# Stationary roughness from smoothing and cycle noise

## Conventions and premises

An edge in a cyclic etch is described by a single-valued profile $h(x)$. The coordinate $x$ runs along the edge and the solid lies below the profile, so that etching lowers $h$. The profile is periodic with period $L$ and has the Fourier expansion

$$
h(x)=\sum_n h_n e^{ik_nx},\qquad k_n=\frac{2\pi n}{L},\qquad h_n=\frac1L\int_0^L h(x)\,e^{-ik_nx}\,dx . \tag{1}
$$

Since $h$ is real, $h_{-n}=h_n^*$. The coefficient $h_0$ is the mean position of the edge. Angle brackets denote an average over the random histories of the process and over the initial edges.

We define the two-sided spectrum $P(k_n)=L\langle|h_n|^2\rangle$, which has the dimension of a length cubed. The roughness $w$ is the root-mean-square deviation of the edge from its own mean position. By Parseval's theorem,

$$
w^2=\left\langle\frac1L\int_0^L\bigl[h(x)-h_0\bigr]^2dx\right\rangle=\frac1L\sum_{n\ne0}P(k_n). \tag{2}
$$

Positive and negative $n$ are counted separately in this sum. A subscript $N$ on $P$ or $w$ means the value after $N$ complete cycles. The model rests on four premises, which set the range of validity of all that follows.

**1. Finite band.** The edge carries the modes $|n|\le M$. The largest wavenumber is $k_c=2\pi M/L$, and it is held fixed when edges of different lengths are compared.

**2. Linear smoothing.** Let $\tau$ run from 0 to 1 during the removal part of a cycle. The profile obeys

$$
\frac{\partial h}{\partial\tau}=-d+b\,\frac{\partial^2h}{\partial x^2}. \tag{3}
$$

Here $d$ is the recess of a straight edge per cycle, and $b>0$ is a smoothing coefficient with the dimension of an area. Both are the same in every cycle. The crest of a protrusion has a negative second derivative and therefore recedes faster than a straight edge, while the bottom of a hollow recedes more slowly.

**3. Independent white noise.** After the smoothing, a real random profile $\eta(x)$ is added to the edge. It has zero mean and is independent of the initial edge and of the noise in all other cycles. Within the band it is white, with a spectral density $S$ that is the same in every cycle:

$$
\langle\eta_n\eta_m^*\rangle=\frac SL\,\delta_{nm}. \tag{4}
$$

This normalisation is the Fourier form of the correlation $\langle\eta(x)\eta(x')\rangle=S\,\delta(x-x')$. Indeed, inserting that correlation into the product of two coefficients defined as in (1) gives $SL^{-2}\int_0^L e^{-i(k_n-k_m)x}dx$, which equals (4). The band contains $2M$ modes with $n\neq0$, so the noise of one cycle has a variance about its own mean of

$$
\sigma^2=\frac{2MS}{L}=\frac{Sk_c}{\pi}. \tag{5}
$$

**4. Observation.** A cycle is complete, and the edge is observed, after the noise has been added. The initial spectrum $P_0(k_n)$ is finite and otherwise arbitrary.

## The effect of one cycle

Inserting (1) into (3) separates the modes. For $n\ne0$ the constant $d$ drops out and $dh_n/d\tau=-bk_n^2h_n$. Integration from $\tau=0$ to $\tau=1$ multiplies the coefficient by

$$
G(k_n)=e^{-bk_n^2},
$$

which lies between 0 and 1. Adding the noise completes the cycle:

$$
h_n^{(N+1)}=G(k_n)\,h_n^{(N)}+\eta_n^{(N+1)} . \tag{6}
$$

The mode $n=0$ is not damped. The mean position recedes by $d$ per cycle, and by (4) its variance grows by $S/L$ per cycle. It has no stationary state, and it does not enter the roughness (2).

For $n\neq0$ we take the squared modulus of (6) and average:

$$
\bigl\langle|h_n^{(N+1)}|^2\bigr\rangle=G^2\bigl\langle|h_n^{(N)}|^2\bigr\rangle+2G\,\mathrm{Re}\bigl\langle h_n^{(N)}\eta_n^{(N+1)*}\bigr\rangle+\frac SL .
$$

The coefficient $h_n^{(N)}$ is built from the initial edge and the noise of the first $N$ cycles. By premise 3 it is independent of the new noise. The average in the middle term therefore factorises, and it vanishes because the noise has zero mean. Multiplication by $L$ leaves a closed recurrence for the spectrum,

$$
P_{N+1}(k)=G^2(k)\,P_N(k)+S . \tag{7}
$$

No assumption about the probability distribution of the noise beyond its first two moments has been used.

## The stationary spectrum

A stationary spectrum is a fixed point of (7). The loss per cycle, $(1-G^2)P$, must then equal the gain $S$, so that

$$
\boxed{P_\infty(k)=\frac{S}{1-G^2(k)}=\frac{S}{1-e^{-2bk^2}}} \tag{8}
$$

Subtracting the fixed-point equation from (7) shows that the difference $P_N-P_\infty$ is multiplied by $G^2$ in each cycle. By induction,

$$
P_N(k)=P_\infty(k)\bigl(1-G^{2N}\bigr)+P_0(k)\,G^{2N}. \tag{9}
$$

Since $G^2<1$, every initial spectrum converges to (8), and each mode does so monotonically. A mode that starts above $P_\infty$ becomes smoother, and a mode that starts below it becomes rougher. The first term of (9) equals the geometric sum $S\sum_{j=0}^{N-1}G^{2j}$, in which the term $j$ is the noise that was added $j$ cycles ago and has since been damped $j$ times.

The same reasoning applies to two different nonzero modes. By (4) and (6), the correlation $\langle h_nh_m^*\rangle$ with $n\ne m$ receives nothing from the noise and is multiplied by $G(k_n)G(k_m)$ in each cycle. Different modes are thus uncorrelated in the stationary state, and at every stage if the edge starts straight.

To describe the shape of (8), put $y=2bk^2$ and write

$$
\frac1{1-e^{-y}}=\frac12+\frac12\coth\frac y2=1+\frac1{e^y-1}. \tag{10}
$$

For $y>0$, the inequality $\tanh(y/2)<y/2$ bounds the first form from below, and $e^y-1>y$ bounds the second form from above. Hence

$$
\frac{S}{2bk^2}+\frac S2<P_\infty(k)<\frac{S}{2bk^2}+S . \tag{11}
$$

For $2bk^2\ll1$ the spectrum therefore approaches the **long-wave spectrum** $S/(2bk^2)$. In this range a mode accumulates the noise of about $1/(2bk^2)$ cycles. For $2bk^2\gg1$, equation (8) tends to $S$: the smoothing erases the earlier noise, and the latest addition remains.

If the edge were observed after the smoothing and before the noise, its stationary spectrum would be $G^2P_\infty=P_\infty-S$. This choice lowers the variance by $\sigma^2$ and leaves the long-wave spectrum unchanged.

## The variance of a long periodic edge

Introduce the dimensionless number

$$
a=2bk_1^2=\frac{8\pi^2b}{L^2},
$$

so that $G^2(k_n)=e^{-an^2}$. Equations (2) and (8) give the stationary variance as a finite sum,

$$
w_\infty^2=\frac{2S}{L}\sum_{n=1}^{M}\frac1{1-e^{-an^2}} . \tag{12}
$$

The modes $n$ and $-n$ contribute equally and have been combined. We define the **long-wave variance** $W^2$ by inserting the long-wave spectrum into (2) and summing over all nonzero integers. With Euler's sum $\sum_{n\ge1}n^{-2}=\pi^2/6$,

$$
W^2=\frac{2S}{La}\sum_{n=1}^\infty\frac1{n^2}=\frac{SL}{4\pi^2b}\cdot\frac{\pi^2}{6},
$$

that is,

$$
\boxed{W^2=\frac{SL}{24b}} \tag{13}
$$

The two modes $n=\pm1$ supply the fraction $6/\pi^2$ of this variance. The long-wave roughness $W$ grows as the square root of the period, so its value has to be stated together with $L$.

The definition of $W^2$ changes both the summand and the upper limit of (12), and both changes can be bounded. By (11), replacing the summand omits between $S/(2L)$ and $S/L$ for each of the $2M$ modes, that is, between $\sigma^2/2$ and $\sigma^2$ in all. Extending the sum to infinity adds the positive amount

$$
\frac{2S}{La}\sum_{n>M}\frac1{n^2}<\frac{2S}{La}\int_M^\infty\frac{du}{u^2}=\frac{2S}{LaM}=\frac{S}{2\pi bk_c}.
$$

Combining the two estimates, we find

$$
\frac{Sk_c}{2\pi}-\frac{S}{2\pi bk_c}<w_\infty^2-W^2<\frac{Sk_c}{\pi}. \tag{14}
$$

Neither bound depends on $L$. Division by (13) gives

$$
\frac{12}{\pi L}\left(bk_c-\frac1{k_c}\right)<\frac{w_\infty^2}{W^2}-1<\frac{24bk_c}{\pi L}. \tag{15}
$$

Thus $w_\infty^2/W^2\to1$ as $L\to\infty$ at fixed $b$ and $k_c$. An edge is *long* in this sense when $L\gg bk_c$ and $L\gg1/k_c$. The lower bound in (14) also shows why premise 1 is needed. At fixed $L$ it grows without limit as $k_c\to\infty$, so unsmoothed white noise with no cutoff would give an infinite total variance.

## The terms beyond the long-wave variance

The difference bounded in (14) can be evaluated. Using the second form of (10) in (12) gives

$$
w_\infty^2=\sigma^2+\frac{2S}{L}\,Q(a)-T,\qquad Q(a)=\sum_{n=1}^\infty\frac1{e^{an^2}-1}, \tag{16}
$$

where $T$ is $2S/L$ times the part of $Q$ with $n>M$.

The terms of $Q$ decrease with $n$, so this part is smaller than the corresponding integral from $M$ to infinity. For $u\ge M$ the integrand obeys $1/(e^{au^2}-1)\le e^{-au^2}/(1-e^{-aM^2})$. Inserting a factor $u/M\ge1$ under the integral gives $\int_M^\infty e^{-au^2}du<e^{-aM^2}/(2aM)$. With $aM^2=2bk_c^2$ and $LaM=4\pi bk_c$, it follows that

$$
0<T<\frac{S}{4\pi bk_c\,\bigl(e^{2bk_c^2}-1\bigr)} . \tag{17}
$$

To evaluate $Q$ we use the Mellin transform $\int_0^\infty y^{s-1}(e^y-1)^{-1}dy=\Gamma(s)\zeta(s)$, valid for $\mathrm{Re}\,s>1$, where $\zeta$ is the Riemann zeta function. We invert the transform, put $y=an^2$ and sum over $n$. On a line $\mathrm{Re}\,s=c>1$ the sum converges absolutely and produces a factor $\zeta(2s)$:

$$
Q(a)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}\Gamma(s)\,\zeta(s)\,\zeta(2s)\,a^{-s}\,ds .
$$

Along vertical lines the gamma function decays exponentially, while the zeta functions grow at most as a power. The line can therefore be moved to the left, and it crosses three poles:

- At $s=1$, the pole of $\zeta(s)$ has the residue $\zeta(2)/a=\pi^2/(6a)$.
- At $s=1/2$, the pole of $\zeta(2s)$ has the residue $\tfrac12\zeta(\tfrac12)\sqrt{\pi/a}$.
- At $s=0$, the pole of $\Gamma(s)$ has the residue $\zeta(0)^2=1/4$.

The poles of $\Gamma(s)$ at the negative integers are cancelled by the zeros of $\zeta(2s)$. The integral that remains on the line $\mathrm{Re}\,s=-p$ is of order $a^p$ as $a\to0$, for any $p>0$. Substituting the residues into (16), we obtain

$$
w_\infty^2=\frac{SL}{24b}+\frac{Sk_c}{\pi}+\frac{\zeta(\tfrac12)\,S}{\sqrt{8\pi b}}+\frac{S}{2L}-T+\frac SL\,O(a^p), \tag{18}
$$

with $\zeta(\tfrac12)=$ −1.460. The first pole reproduces (13). The second and third terms of (18) are independent of $L$, and the cutoff enters through the latest noise $\sigma^2$ and through $T$.

## The number of cycles needed

In (9) the departure of mode $n$ from its stationary spectrum decays as $G^{2N}=e^{-an^2N}$. The slowest modes are $n=\pm1$. Their departure falls by a factor $e$ in

$$
\boxed{N_*=\frac1a=\frac{L^2}{8\pi^2b}} \tag{19}
$$

cycles, and mode $n$ relaxes in $N_*/n^2$ cycles. This is the relaxation number of the spectrum and of the variance. The mean amplitude $\langle h_1\rangle$ decays as $G^N$ and has the relaxation number $2N_*$.

The noise strength does not appear in (19). Equations (13) and (19) combine into $W^2=(\pi^2/3)\,(S/L)\,N_*$, so a larger $b$ lowers the long-wave variance and the relaxation number in the same proportion.

For an initially straight edge, $P_0=0$. With $t=N/N_*$, equations (2) and (9) give

$$
w_N^2=\frac{2S}{L}\sum_{n=1}^M\frac{1-e^{-n^2t}}{1-e^{-an^2}} . \tag{20}
$$

The two replacements that led from (12) to (13) turn this into $W^2F(t)$, where

$$
F(t)=1-\frac6{\pi^2}\sum_{n=1}^\infty\frac{e^{-n^2t}}{n^2}. \tag{21}
$$

Each term now carries a weight $1-e^{-n^2t}$ between 0 and 1. The estimates behind (14) then place $w_N^2-W^2F(t)$ between $-S/(2\pi bk_c)$ and $\sigma^2$. Consequently $w_N^2/W^2\to F(t)$ for a long edge at fixed $t$.

**Early cycles.** We differentiate (21) and apply Poisson's summation formula to the Gaussian sum:

$$
F'(t)=\frac3{\pi^2}\left[\sum_{n=-\infty}^\infty e^{-n^2t}-1\right]=\frac3{\pi^2}\left[\sqrt{\frac\pi t}\sum_{m=-\infty}^\infty e^{-\pi^2m^2/t}-1\right].
$$

On integration from $F(0)=0$, the terms with $m\ne0$ contribute $O(\sqrt t\,e^{-\pi^2/t})$ as $t\to0$. The rest gives $F\simeq(3/\pi^2)(2\sqrt{\pi t}-t)$, or

$$
W^2F\simeq S\sqrt{\frac{N}{2\pi b}}-\frac{SN}{L}\qquad(N\ll N_*). \tag{22}
$$

The leading term does not contain $L$ and makes the long-wave roughness grow as $N^{1/4}$. The second term is the variance that the mean position has acquired, which definition (2) excludes.

**Late cycles.** We keep the term $n=1$ of (21) and use $e^{-n^2t}\le e^{-4t}$ in all the others:

$$
\frac6{\pi^2}e^{-t}<1-F(t)\le\frac6{\pi^2}e^{-t}+\left(1-\frac6{\pi^2}\right)e^{-4t}.
$$

The long-wave variance therefore comes within a small fraction $\varepsilon$ of its stationary value after

$$
N_\varepsilon\simeq N_*\ln\frac{6}{\pi^2\varepsilon} \tag{23}
$$

cycles. The approach is asymptotic, and $N_*$ sets its scale. At $N=N_*$ the fraction reached is $F(1)=$ 0.774.

## A sampled length on a longer edge

A sampled length $\ell$ need not be a whole period. In this section the edge is either in the stationary state or starts straight. Let $w_\ell^2$ be the mean variance within a window of length $\ell\le L$, taken about the window's own mean and with no slope subtracted. Expanding the square shows that the variance of a function over an interval is half the mean squared difference between two points of that interval. Hence

$$
w_\ell^2=\frac1{2\ell^2}\int_0^\ell\!\!\int_0^\ell D(x-x')\,dx\,dx'=\frac1{\ell^2}\int_0^\ell(\ell-x)\,D(x)\,dx, \tag{24}
$$

where $D(x)=\langle[h(x_0+x)-h(x_0)]^2\rangle$. In both cases different nonzero modes are uncorrelated, so $D$ is even and independent of $x_0$:

$$
D(x)=\frac2L\sum_{n\neq0}P(k_n)\,(1-\cos k_nx).
$$

Integrating (24) term by term gives

$$
w_\ell^2=\frac1L\sum_{n\ne0}P(k_n)\,K(k_n\ell),\qquad K(z)=1-\frac{\sin^2(z/2)}{(z/2)^2}. \tag{25}
$$

The weight $K$ lies between 0 and 1. The stationary $w_\ell^2$ thus differs from its long-wave part $W_\ell^2$ by an amount between $-S/(2\pi bk_c)$ and $\sigma^2$, as before.

To find $W_\ell^2$, we insert the long-wave spectrum into $D$ and use the Fourier series $\sum_{n\ge1}(1-\cos n\theta)/n^2=\pi\theta/2-\theta^2/4$, valid for $0\le\theta\le2\pi$. With $\theta=2\pi x/L$ the result is

$$
D(x)=\frac{S}{2b}\,x\left(1-\frac xL\right),\qquad 0\le x\le L .
$$

The integrals $\int_0^\ell(\ell-x)\,x\,dx=\ell^3/6$ and $\int_0^\ell(\ell-x)\,x^2dx=\ell^4/12$ in (24) then give

$$
W_\ell^2=\frac{S\ell}{12b}\left(1-\frac{\ell}{2L}\right). \tag{26}
$$

For $\ell=L$ this is (13). For $L\to\infty$ it is $S\ell/(12b)$, twice the long-wave variance of a periodic edge of length $\ell$. The coefficient in (13) thus belongs to the periodic boundary condition.

The boundary condition also changes the approach. As $L\to\infty$, the sum (25) for an initially straight edge becomes

$$
w_{\ell,N}^2=\frac1\pi\int_0^{k_c}P_\infty(k)\,K(k\ell)\,\bigl(1-e^{-2bk^2N}\bigr)\,dk . \tag{27}
$$

For large $N$ the Gaussian confines the missing variance to small $k$. There $K(z)\simeq z^2/12$, so $P_\infty K\to S\ell^2/(24b)$. Laplace's method, with $\int_0^\infty e^{-2bNk^2}dk=\tfrac12\sqrt{\pi/(2bN)}$, gives

$$
\frac{w_{\ell,\infty}^2-w_{\ell,N}^2}{S\ell/(12b)}\simeq\frac{\ell}{4\sqrt{2\pi bN}}\qquad(N\to\infty). \tag{28}
$$

A window on an unbounded edge therefore approaches its stationary variance as $N^{-1/2}$. The ratio (28) falls to a small value $\varepsilon$ after about $[\ell/(4\varepsilon)]^2/(2\pi b)$ cycles.

## Numerical illustration: a TiN gate edge

We represent a TiN gate edge with a sampled length of 100 nm by a model edge that obeys premises 1 to 4. The assumed parameters are a smoothing coefficient $b=$ 1 nm², a noise density $S=$ 0.02 nm³ and a band limit $M=$ 25 for a period equal to the sampled length. All the results below belong to this model and are not measured properties of TiN.

Take first the periodic edge, with $L=$ 100 nm. Its shortest wavelength is 4 nm, its cutoff is $k_c=$ 1.57 nm⁻¹, and one cycle adds noise of root-mean-square size $\sigma=$ 0.100 nm. Equations (13) and (19) give

- a long-wave variance $W^2=$ 0.08333 nm²,
- a long-wave roughness $W=$ 0.289 nm,
- a relaxation number $N_*=$ 127 cycles.

The full sum (12) is $w_\infty^2=$ 0.08760 nm², so that $w_\infty=$ 0.296 nm. It exceeds $W^2$ by 5.1 %, between the bounds of 3.6 % and 12 % from (15). In (18) this excess is made up of 0.01000 nm² from the latest noise, -0.00583 nm² from the zeta term and 0.00010 nm² from $S/(2L)$. By (17), the tail $T$ is below 7.3 × 10⁻⁶ nm².

The table follows two histories. One starts from a straight edge and is given by (20). The other starts from the assumed spectrum $P_0=2\xi A^2/(1+k^2\xi^2)$, with $A=$ 1 nm and $\xi=$ 10 nm, and is given by (2) and (9). Its initial roughness within the band is 0.872 nm.

| $N$ | $N/N_*$ | $w_N$, straight start (nm) | $W\sqrt F$ (nm) | $w_N$, rough start (nm) |
|---|---|---|---|---|
| 10 | 0.0790 | 0.164 | 0.152 | 0.686 |
| 100 | 0.790 | 0.253 | 0.245 | 0.448 |
| 300 | 2.37 | 0.288 | 0.280 | 0.331 |
| 1000 | 7.90 | 0.296 | 0.289 | 0.296 |

Every mode of the rough edge starts above its stationary value, so this edge becomes smoother in each cycle, while the straight edge becomes rougher. Both tend to the same $w_\infty$. For $\varepsilon=$ 0.05, equation (23) gives 316 cycles for the long-wave variance of the straight edge to come within that fraction of $W^2$.

The rough start is compared with the straight start and its long-wave form $W\sqrt F$ in the figure, which shows the roughness against $N$ for $L=$ 100 nm, $b=$ 1 nm², $S=$ 0.02 nm³ and $M=$ 25. The two histories approach $w_\infty=$ 0.296 nm from opposite sides and merge after a few times $N_*=$ 127 cycles. The long-wave curve runs slightly below that of the straight start throughout and levels off at $W=$ 0.289 nm.

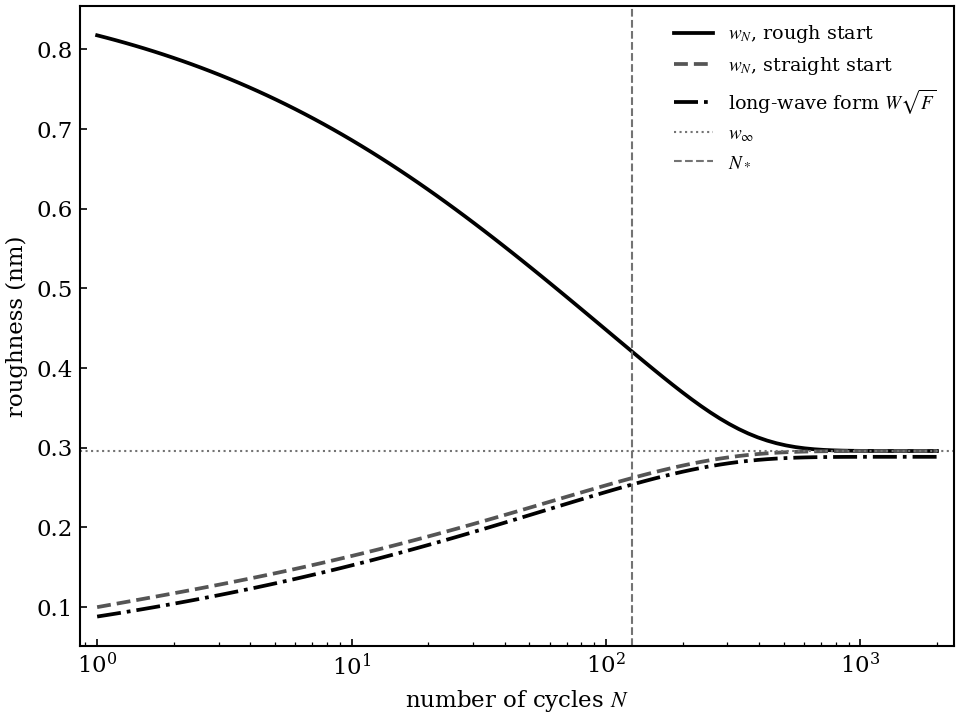

If the same 100 nm are instead a window on an unbounded edge with the same $b$, $S$ and $k_c$, equation (26) gives a long-wave roughness of 0.408 nm. The stationary limit of (27) gives a full roughness of 0.413 nm. By (28), the missing variance then falls to the same fraction $\varepsilon$ of the long-wave value after about 4.0 × 10⁴ cycles.